\section*{The Lieb functional and the conjugate variation principles}

The ground-state energy $E[v]$ of $N$ electrons in an external potential $v$ and the Lieb functional $F[\rho]$ of a density $\rho$ determine each other through
\begin{equation}\label{eq:lieb}
F[\rho]=\sup_{v\in X^*}\bigl\{E[v]-(v|\rho)\bigr\},
\end{equation}
\begin{equation}\label{eq:hk}
E[v]=\inf_{\rho\in X}\bigl\{F[\rho]+(v|\rho)\bigr\}.
\end{equation}
Here $(v|\rho)$ is the potential energy of $\rho$ in $v$, and the spaces $X$ and $X^*$ are defined below. Equation~\eqref{eq:lieb}, the Lieb variation principle, is the definition of $F$. Equation~\eqref{eq:hk}, the Hohenberg--Kohn variation principle, is the theorem to be proved.

\subsection*{Premises and conventions}

\paragraph{Hamiltonian and states.} The electron number $N$ is fixed, and the electrons move nonrelativistically in $\mathbb R^3$. In Hartree atomic units the internal Hamiltonian is
\begin{equation}
H_0=-\frac12\sum_{i=1}^N\nabla_i^2+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
A state is an ensemble $\Gamma=\sum_kp_k|\Psi_k\rangle\langle\Psi_k|$ with $p_k\ge0$ and $\sum_kp_k=1$. The $\Psi_k$ are normalised antisymmetric functions of the coordinates $\mathbf q_i=(\mathbf r_i,\sigma_i)$. The density and the kinetic energy density at $\mathbf r_1=\mathbf r$ are
\begin{equation}\label{eq:dens}
\begin{aligned}
\rho_\Gamma(\mathbf r)&=N\sum_kp_k\sum_{\sigma_1}\int|\Psi_k|^2\,d\mathbf q_2\cdots d\mathbf q_N,\\
\tau_\Gamma(\mathbf r)&=\frac N2\sum_kp_k\sum_{\sigma_1}\int|\nabla_1\Psi_k|^2\,d\mathbf q_2\cdots d\mathbf q_N.
\end{aligned}
\end{equation}
Let $\mathcal D$ be the set of states with finite kinetic energy $T(\Gamma)=\int\tau_\Gamma\,d\mathbf r$. Hardy's inequality, $\int|f|^2/r^2\,d\mathbf r\le4\int|\nabla f|^2\,d\mathbf r$, makes the repulsion finite on $\mathcal D$. The internal energy $h(\Gamma)=\mathrm{Tr}\,\Gamma H_0$, read as a quadratic form, is therefore finite, and $h\ge T$ because the repulsion is nonnegative. The set $\mathcal D$ is convex, and both $h(\Gamma)$ and $\rho_\Gamma$ are affine in $\Gamma$.

\paragraph{Densities and potentials.} Potentials are real, multiplicative and independent of spin. We use the real Banach space $X=L^1\cap L^3$ and its dual $X^*=L^\infty+L^{3/2}$, with
\begin{equation}
\|\rho\|=\max\bigl(\|\rho\|_1,\|\rho\|_3\bigr),\qquad
\|v\|=\inf_{v=v_1+v_2}\bigl(\|v_1\|_\infty+\|v_2\|_{3/2}\bigr).
\end{equation}
The pairing is $(v|\rho)=\int v\rho\,d\mathbf r$, and H\"older's inequality gives $|(v|\rho)|\le\|v\|\,\|\rho\|$. The Coulomb potential belongs to $X^*$, since $1/r$ is bounded outside the unit ball and $r^{-3/2}$ is integrable inside it. The energy is defined by the Rayleigh--Ritz principle,
\begin{equation}\label{eq:E}
E[v]=\inf_{\Gamma\in\mathcal D}\bigl\{h(\Gamma)+(v|\rho_\Gamma)\bigr\}.
\end{equation}
A state that attains this infimum is called a ground state of $v$.

\paragraph{Convex analysis.} The weak topology on $X$ is the coarsest in which $\rho\mapsto(v|\rho)$ is continuous for every $v\in X^*$. The weak* topology on $X^*$ is the coarsest in which $v\mapsto(v|\rho)$ is continuous for every $\rho\in X$. A function $f$ is lower semicontinuous if every set $\{f\le c\}$ is closed, and upper semicontinuous if every set $\{f\ge c\}$ is closed. It is proper if it is finite somewhere and nowhere equal to $-\infty$.

We use the Fenchel--Moreau theorem in the following form. Let $Y$ be either $X$ with the weak topology or $X^*$ with the weak* topology, and let $Z$ be the other space. If $f$ is proper, convex and lower semicontinuous on $Y$, then
\begin{equation}\label{eq:fm}
f(y)=\sup_{z\in Z}\bigl\{(y|z)-f^*(z)\bigr\},\qquad
f^*(z)=\sup_{y\in Y}\bigl\{(y|z)-f(y)\bigr\}.
\end{equation}
The function $f^*$ is called the conjugate of $f$.

\subsection*{Step 1: the density of every state in $\mathcal D$ lies in $X$}

Let $\Gamma\in\mathcal D$. By \eqref{eq:dens}, $\rho_\Gamma\ge0$ and $\|\rho_\Gamma\|_1=N$. Differentiating $\rho_\Gamma$ under the integral and applying the Cauchy--Schwarz inequality gives $|\nabla\rho_\Gamma|^2\le8\rho_\Gamma\tau_\Gamma$, that is, $|\nabla\sqrt{\rho_\Gamma}|^2\le2\tau_\Gamma$. For a square-integrable $f$ on $\mathbb R^3$ with square-integrable gradient, Sobolev's inequality states $S\|f\|_6^2\le\|\nabla f\|_2^2$ with $S=3(\pi/2)^{4/3}$. Taking $f=\sqrt{\rho_\Gamma}$, for which $\|f\|_6^2=\|\rho_\Gamma\|_3$, we find
\begin{equation}\label{eq:l3}
\|\rho_\Gamma\|_3\le\frac2S\,T(\Gamma).
\end{equation}
Hence $\rho_\Gamma\in X$, and every term in \eqref{eq:E} is finite.

\subsection*{Step 2: $E$ is finite and locally bounded below}

Fix $v=v_1+v_2$ with $v_1\in L^\infty$ and $v_2\in L^{3/2}$. Move into $v_1$ the part of $v_2$ on which $|v_2|\le K$. By dominated convergence the remainder tends to zero in $L^{3/2}$ as $K\to\infty$, so the split can be chosen with $\|v_2\|_{3/2}\le S/4$. Let $u$ be a second potential with $\|u\|\le S/8$. H\"older's inequality and \eqref{eq:l3} give
\begin{equation}
|(v|\rho_\Gamma)|\le N\|v_1\|_\infty+\frac{T(\Gamma)}2,\qquad
|(u|\rho_\Gamma)|\le\frac{NS}8+\frac{T(\Gamma)}4,
\end{equation}
where the second bound uses $\|\rho_\Gamma\|\le N+(2/S)\,T(\Gamma)$. With $h\ge T$ it follows that
\begin{equation}\label{eq:bound}
h(\Gamma)+(v+u|\rho_\Gamma)\ge\frac{T(\Gamma)}4-C\ge-C,\qquad
C=N\Bigl(\|v_1\|_\infty+\frac S8\Bigr).
\end{equation}
Thus $E\ge-C$ on the ball of radius $S/8$ around $v$. Any single state in \eqref{eq:E} supplies a finite upper bound, so $E$ is finite on all of $X^*$.

\subsection*{Step 3: $E$ is concave, continuous and weak* upper semicontinuous}

For $0\le\lambda\le1$ put $v_\lambda=\lambda v+(1-\lambda)v'$. Every state in $\mathcal D$ satisfies
\begin{equation}
\begin{aligned}
h(\Gamma)+(v_\lambda|\rho_\Gamma)
&=\lambda\bigl[h(\Gamma)+(v|\rho_\Gamma)\bigr]+(1-\lambda)\bigl[h(\Gamma)+(v'|\rho_\Gamma)\bigr]\\
&\ge\lambda E[v]+(1-\lambda)E[v'].
\end{aligned}
\end{equation}
The infimum over $\Gamma$ gives $E[v_\lambda]\ge\lambda E[v]+(1-\lambda)E[v']$, which is concavity.

For continuity, take $0<\|u\|\le S/8$ and set $\lambda=8\|u\|/S$. The points $v\pm u/\lambda$ lie in the ball of Step 2, and $v\pm u=(1-\lambda)v+\lambda(v\pm u/\lambda)$. Concavity and \eqref{eq:bound} then give $E[v\pm u]\ge E[v]-\lambda(E[v]+C)$. Concavity also gives $E[v+u]\le2E[v]-E[v-u]$. Combining the two,
\begin{equation}
\bigl|E[v+u]-E[v]\bigr|\le\frac{8\,(E[v]+C)}S\,\|u\|,
\end{equation}
so $E$ is continuous in the norm of $X^*$.

Finally, by \eqref{eq:E} the set $\{v:E[v]\ge c\}$ is the intersection over all $\Gamma\in\mathcal D$ of the half-spaces $\{v:h(\Gamma)+(v|\rho_\Gamma)\ge c\}$. Each of them is weak* closed, because $\rho_\Gamma\in X$ by Step 1. An intersection of closed sets is closed, so $E$ is weak* upper semicontinuous.

\subsection*{Step 4: $F$ is convex, weakly lower semicontinuous and proper}

Put $\rho_\lambda=\lambda\rho+(1-\lambda)\rho'$ with $0<\lambda<1$. For every potential,
\begin{equation}
\begin{aligned}
E[v]-(v|\rho_\lambda)
&=\lambda\bigl[E[v]-(v|\rho)\bigr]+(1-\lambda)\bigl[E[v]-(v|\rho')\bigr]\\
&\le\lambda F[\rho]+(1-\lambda)F[\rho'].
\end{aligned}
\end{equation}
The supremum over $v$ shows that $F$ is convex. The set $\{\rho:F[\rho]\le c\}$ is the intersection over all $v$ of the weakly closed half-spaces $\{\rho:E[v]-(v|\rho)\le c\}$. Hence $F$ is weakly lower semicontinuous: if $\rho_k\to\rho$ weakly, then $F[\rho]\le\liminf_kF[\rho_k]$.

The choice $v=0$ in \eqref{eq:lieb} gives $F\ge E[0]>-\infty$. By \eqref{eq:E}, $E[v]-(v|\rho_\Gamma)\le h(\Gamma)$ for every $v$ and every $\Gamma\in\mathcal D$, and therefore
\begin{equation}\label{eq:upper}
F[\rho_\Gamma]\le h(\Gamma)<\infty.
\end{equation}
So $F$ is proper.

The definition also enforces normalisation and positivity. A constant potential $c$ has energy $E[0]+cN$, whence $F[\rho]\ge E[0]+c\,(N-\int\rho\,d\mathbf r)$ for every real $c$. If $\int\rho\,d\mathbf r\ne N$, this forces $F[\rho]=+\infty$. Next let $\rho<0$ on a set $\Omega$ of positive measure, and take $v=c>0$ on $\Omega$ and $v=0$ elsewhere. Then $E[v]\ge E[0]$, so $F[\rho]\ge E[0]+c\int_\Omega|\rho|\,d\mathbf r$, and $c\to\infty$ again gives $F[\rho]=+\infty$. The infimum in \eqref{eq:hk} can therefore run over all of $X$ without constraints.

\subsection*{Step 5: recovering $E$ from $F$}

By Steps 2 and 3, the function $f=-E$ is proper, convex and weak* lower semicontinuous, so \eqref{eq:fm} applies with $Y=X^*$ and $Z=X$. Its conjugate is
\begin{equation}
f^*(\rho)=\sup_{v\in X^*}\bigl\{(v|\rho)+E[v]\bigr\}=F[-\rho].
\end{equation}
Inserting this in \eqref{eq:fm} and replacing $\rho$ by $-\rho$, which maps $X$ onto itself, gives
\begin{equation}
-E[v]=\sup_{\rho\in X}\bigl\{-(v|\rho)-F[\rho]\bigr\}
=-\inf_{\rho\in X}\bigl\{F[\rho]+(v|\rho)\bigr\}.
\end{equation}
This is \eqref{eq:hk}.

Two inequalities give a second proof. The definition \eqref{eq:lieb} implies the Fenchel--Young inequality
\begin{equation}\label{eq:fy}
E[v]\le F[\rho]+(v|\rho)\qquad(v\in X^*,\ \rho\in X),
\end{equation}
so the infimum in \eqref{eq:hk} is at least $E[v]$. By \eqref{eq:upper} it is at most $h(\Gamma)+(v|\rho_\Gamma)$ for every $\Gamma\in\mathcal D$, and hence at most $E[v]$.

The result holds for fixed $N$, the Hamiltonian $H_0$ above and every $v\in X^*$. Neither proof assumes that a ground state exists or is nondegenerate. By \eqref{eq:fy}, each trial density gives an upper bound on $E[v]$, and each trial potential gives a lower bound on $F[\rho]$.

\subsection*{Step 6: when the extrema are attained}

Where $F[\rho]$ is finite, the subdifferential $\partial F[\rho]$ is the set of $u\in X^*$ with $F[\rho']\ge F[\rho]+(u|\rho'-\rho)$ for all $\rho'$; elsewhere it is empty. The superdifferential $\partial E[v]$ is the set of $\rho\in X$ with $E[v']\le E[v]+(v'-v|\rho)$ for all $v'$.

Equality in \eqref{eq:fy} says that $v$ attains the supremum in \eqref{eq:lieb}: $E[v']-(v'|\rho)\le E[v]-(v|\rho)$ for all $v'$. It equally says that $\rho$ attains the infimum in \eqref{eq:hk}: $F[\rho']+(v|\rho')\ge F[\rho]+(v|\rho)$ for all $\rho'$. Rearranging each inequality gives
\begin{equation}\label{eq:opt}
E[v]=F[\rho]+(v|\rho)\iff\rho\in\partial E[v]\iff-v\in\partial F[\rho].
\end{equation}
If $\Gamma$ is a ground state of $v$, then \eqref{eq:fy} and \eqref{eq:upper} give $E[v]\le F[\rho_\Gamma]+(v|\rho_\Gamma)\le h(\Gamma)+(v|\rho_\Gamma)=E[v]$. The pair $(v,\rho_\Gamma)$ thus satisfies \eqref{eq:opt}, and
\begin{equation}\label{eq:gs}
F[\rho_\Gamma]=h(\Gamma)=E[v]-(v|\rho_\Gamma).
\end{equation}

\subsection*{Step 7: uniqueness and the constrained search}

Let $G$ be any functional on $X$ that satisfies \eqref{eq:hk} in place of $F$ for every $v$. Since $E$ is finite, $G$ is proper. Moreover $G[\rho]\ge E[v]-(v|\rho)$ for every $v$, so $G\ge F$. The conjugate of $G$ is $G^*(-v)=-E[v]$. If $G$ is convex and weakly lower semicontinuous, \eqref{eq:fm} with $Y=X$ gives $G[\rho]=\sup_v\{E[v]-(v|\rho)\}=F[\rho]$. Hence $F$ is the smallest functional that reproduces $E$, and the unique convex, weakly lower semicontinuous one.

As one such $G$, take the constrained search over density matrices,
\begin{equation}\label{eq:dm}
F_{\mathrm{DM}}[\rho]=\inf\bigl\{h(\Gamma):\Gamma\in\mathcal D,\ \rho_\Gamma=\rho\bigr\},
\end{equation}
with the value $+\infty$ if no state in $\mathcal D$ has the density $\rho$. Grouping the states in \eqref{eq:E} by their density shows that it reproduces $E$. It is convex, because mixing two states mixes their densities and their internal energies with the same weights.

\subsection*{Step 8: finite lattices}

On $M$ sites let $\rho_i$ be the occupation of site $i$, let $X=X^*=\mathbb R^M$ with $(v|\rho)=\sum_iv_i\rho_i$, and let $H_0$ be a Hermitian matrix on the $N$-electron space. Then $E[v]$ is the lowest eigenvalue of a finite matrix, and \eqref{eq:E} gives $|E[v+u]-E[v]|\le N\max_i|u_i|$. These facts replace Steps 1 and 2 and the continuity estimate. The remaining arguments hold with sums in place of integrals.

The set $\mathcal D$ is now compact, so the infimum in \eqref{eq:dm} is attained wherever it is finite. The set $\{F_{\mathrm{DM}}\le c\}$ is then the image of the compact set $\{\Gamma:h(\Gamma)\le c\}$ under the continuous map $\Gamma\mapsto\rho_\Gamma$, and so it is closed. Step 7 gives $F=F_{\mathrm{DM}}$. If a pair $(v,\rho)$ satisfies \eqref{eq:opt}, the minimising state in \eqref{eq:dm} has total energy $E[v]$ and is a ground state. On a lattice, attainment of the supremum in \eqref{eq:lieb} is therefore equivalent to $\rho$ being an ensemble ground-state density.

\subsection*{Illustration: a triple quantum dot}

We model three dots in a row, holding two electrons, by the Hubbard chain
\begin{equation}
H_0=-t\sum_{i=1}^2\sum_\sigma\bigl(\hat c^\dagger_{i\sigma}\hat c_{i+1,\sigma}+\text{h.c.}\bigr)+U\sum_{i=1}^3\hat n_{i\uparrow}\hat n_{i\downarrow}.
\end{equation}
Here $\hat c_{i\sigma}$ removes an electron of spin $\sigma$ from dot $i$, and $\hat n_{i\sigma}=\hat c^\dagger_{i\sigma}\hat c_{i\sigma}$. The hopping $t=0.5$~meV and the repulsion $U=2$~meV are assumed parameters, and all numbers below belong to this model.

Consider the mirror-symmetric densities $\rho=(1-n/2,\,n,\,1-n/2)$. Since $E$ is concave and invariant under reflection, averaging a potential with its mirror image does not lower $E[v]-(v|\rho)$. A constant added to $v$ cancels in this difference, so it suffices to take $v=(0,w,0)$. For such a potential, convexity and reflection invariance of $F$ likewise restrict \eqref{eq:hk} to symmetric densities. The two principles become
\begin{equation}\label{eq:pair}
F(n)=\sup_w\bigl\{E(w)-wn\bigr\},\qquad
E(w)=\min_{0\le n\le2}\bigl\{F(n)+wn\bigr\}.
\end{equation}

Let $|ij\rangle$ be the spatial state with the first electron on dot $i$ and the second on dot $j$. In this basis of nine states the off-diagonal elements of the Hamiltonian are $0$ or $-t$, and they connect all states. By the Perron--Frobenius theorem the lowest eigenvector is nondegenerate and has strictly positive components, for any $v$. It is therefore symmetric under exchange, which makes it a spin singlet, and for $v=(0,w,0)$ it is also even under reflection. It lies in the span of
\begin{equation}
\begin{aligned}
e_1&=\tfrac1{\sqrt2}\bigl(|11\rangle+|33\rangle\bigr),& e_2&=|22\rangle,\\
e_3&=\tfrac12\bigl(|12\rangle+|21\rangle+|23\rangle+|32\rangle\bigr),& e_4&=\tfrac1{\sqrt2}\bigl(|13\rangle+|31\rangle\bigr),
\end{aligned}
\end{equation}
where the Hamiltonian is
\begin{equation}\label{eq:mat}
H(w)=\begin{pmatrix}
U&0&-\sqrt2\,t&0\\
0&U+2w&-2t&0\\
-\sqrt2\,t&-2t&w&-\sqrt2\,t\\
0&0&-\sqrt2\,t&0
\end{pmatrix}.
\end{equation}

Write the ground state as $(x_1,x_2,1,x_4)$ and its energy as $\varepsilon$. The first and fourth rows give $x_1=\sqrt2\,t/(U-\varepsilon)$ and $x_4=-\sqrt2\,t/\varepsilon$, so positivity requires $\varepsilon<0$. The third row gives
\begin{equation}\label{eq:w}
w=\varepsilon+\eta+2tx_2,\qquad \eta=\frac{2t^2}{U-\varepsilon}-\frac{2t^2}\varepsilon.
\end{equation}
Inserting this in the second row gives $4tx_2^2+Bx_2-2t=0$ with $B=U+\varepsilon+2\eta$. The positive root, the central occupation and \eqref{eq:gs} then yield
\begin{equation}\label{eq:param}
x_2=\frac{\sqrt{B^2+32t^2}-B}{8t},\qquad
n=\frac{1+2x_2^2}{1+x_1^2+x_2^2+x_4^2},\qquad
F(n)=\varepsilon-wn.
\end{equation}
For each $\varepsilon<0$ this eigenvector is positive, so it cannot be orthogonal to the ground state and must be the ground state. The occupation is continuous in $\varepsilon$, tends to zero as $\varepsilon\to0^-$ and tends to two as $\varepsilon\to-\infty$. The supremum in \eqref{eq:pair} is thus attained for every $0<n<2$.

At $n=0$ it is not attained, because every ground state has $\rho_2>0$. Yet $F(0)$ is finite: with the central dot empty the hopping energy vanishes, the repulsion is nonnegative, and $e_4$ has zero repulsion, so \eqref{eq:dm} gives $F(0)=0$.

Now set the gate potential to $w_0=-1$~meV. Solving \eqref{eq:w} for $\varepsilon$ gives the ground-state occupation $n_0=1.0721$. The other rows of the table follow by solving \eqref{eq:param} for $\varepsilon$ at the stated $n$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & maximising $w$ (meV) & $F(n)$ (meV) & $F(n)+w_0n$ (meV)\\
\hline
$1/3$ & $0.9879$ & $-0.8092$ & $-1.1426$\\
$2/3$ & $0.1602$ & $-0.9946$ & $-1.6613$\\
$1$ & $-0.7607$ & $-0.9036$ & $-1.9036$\\
$n_0$ & $-1.0000$ & $-0.8401$ & $-1.9122$\\
$4/3$ & $-1.8494$ & $-0.4663$ & $-1.7996$\\
$5/3$ & $-2.9790$ & $0.3286$ & $-1.3380$\\
\hline
\end{tabular}
\end{center}

For the uniform density $n=2/3$, maximising $E(w)-wn$ over $w$ gives $-0.9946$~meV. Minimising the expectation value of $H(0)$ from \eqref{eq:mat} over real unit vectors $y$ with $2y_2^2+y_3^2=2/3$ gives $-0.9946$~meV. The maximum over potentials equals the minimum over states, as $F=F_{\mathrm{DM}}$ requires.

In the conjugate direction, minimising $F(n)+w_0n$ gives $-1.9122$~meV at $n=1.0721$, and the lowest eigenvalue of the full $9\times9$ Hamiltonian at $w_0$ is $-1.9122$~meV. The minimum over densities is thus the ground-state energy and is attained at the ground-state density $n_0$, while every other entry in the last column lies above it, in accordance with \eqref{eq:fy}.

The plot below shows both principles for $t=0.5$~meV, $U=2$~meV and $w_0=-1$~meV, with $F(n)$ computed from \eqref{eq:param}. The line $E(w_0)-w_0n$ is a lower bound on the convex function $F(n)$ and touches it at $n_0$. Equivalently, $F(n)+w_0n$ is an upper bound on $E(w_0)$ and reaches it at its minimum, at the same occupation $n_0$.

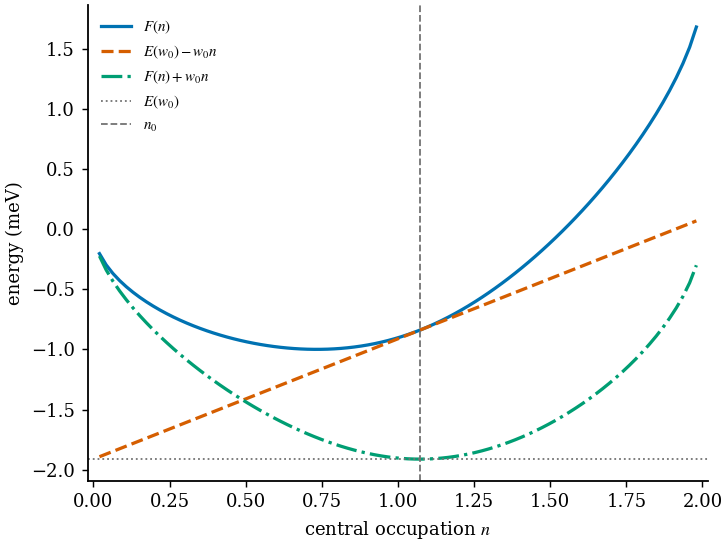

